The black and orange curves do merge at the left of (b), but that doesn't license the logarithmic law for "the first two hours after any step". The horizontal axis isn't clock time: $s$ also contains the starting thickness $L_0$. Compare the first red square, at the instant of its step, with the middle grey circle, two hours after its own. Which is further along the curve?

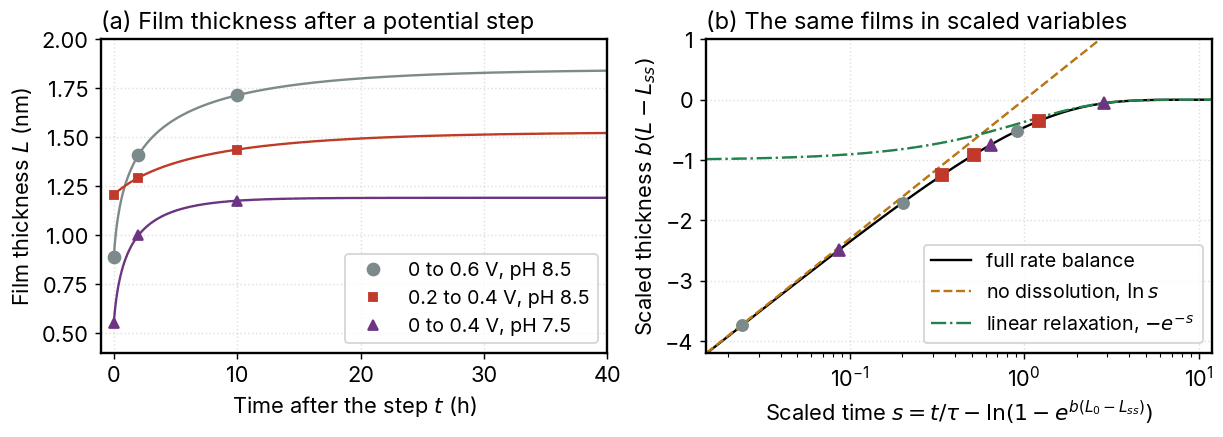

What matters is how far the film is below its steady thickness $L_{ss}$. In this model, oxide forms at a rate proportional to $e^{-bL}$ and dissolves at a rate independent of $L$. So if $y=b(L-L_{ss})$ is the height in (b), dissolution divided by formation is $e^{y}$. The first grey circle, at $y\approx-3.7$, gives about 0.02; the first red square, at $y\approx-1.2$, gives about 0.3. One film starts with dissolution negligible, the other doesn't.

That sorts your three options:

- **Logarithmic law (orange):** best for a film far below $L_{ss}$. It needs no dissolution rate, but it never levels off.
- **Linear relaxation (green):** best for the final approach, where the remaining gap shrinks exponentially with time constant $\tau$.
- **Full balance (black):** worth the extra algebra in between. Find where orange and green cross. Both lie about 0.3 above black there, so with $b=3.9\ \text{nm}^{-1}$ both overestimate the thickness by $0.3/3.9\approx0.08$ nm. Two of the three 2 h markers sit close to this worst place.

This ranks the curves as drawn; refitting either approximation to your own $L_0$ would shift its errors.

For your own data, then, choose by the gap to $L_{ss}$, not by the hours elapsed. And don't carry the hours in (a) over to real nickel: these are calculated nickel-like oxide films, with chosen rather than fitted rate constants and an assumed constant field.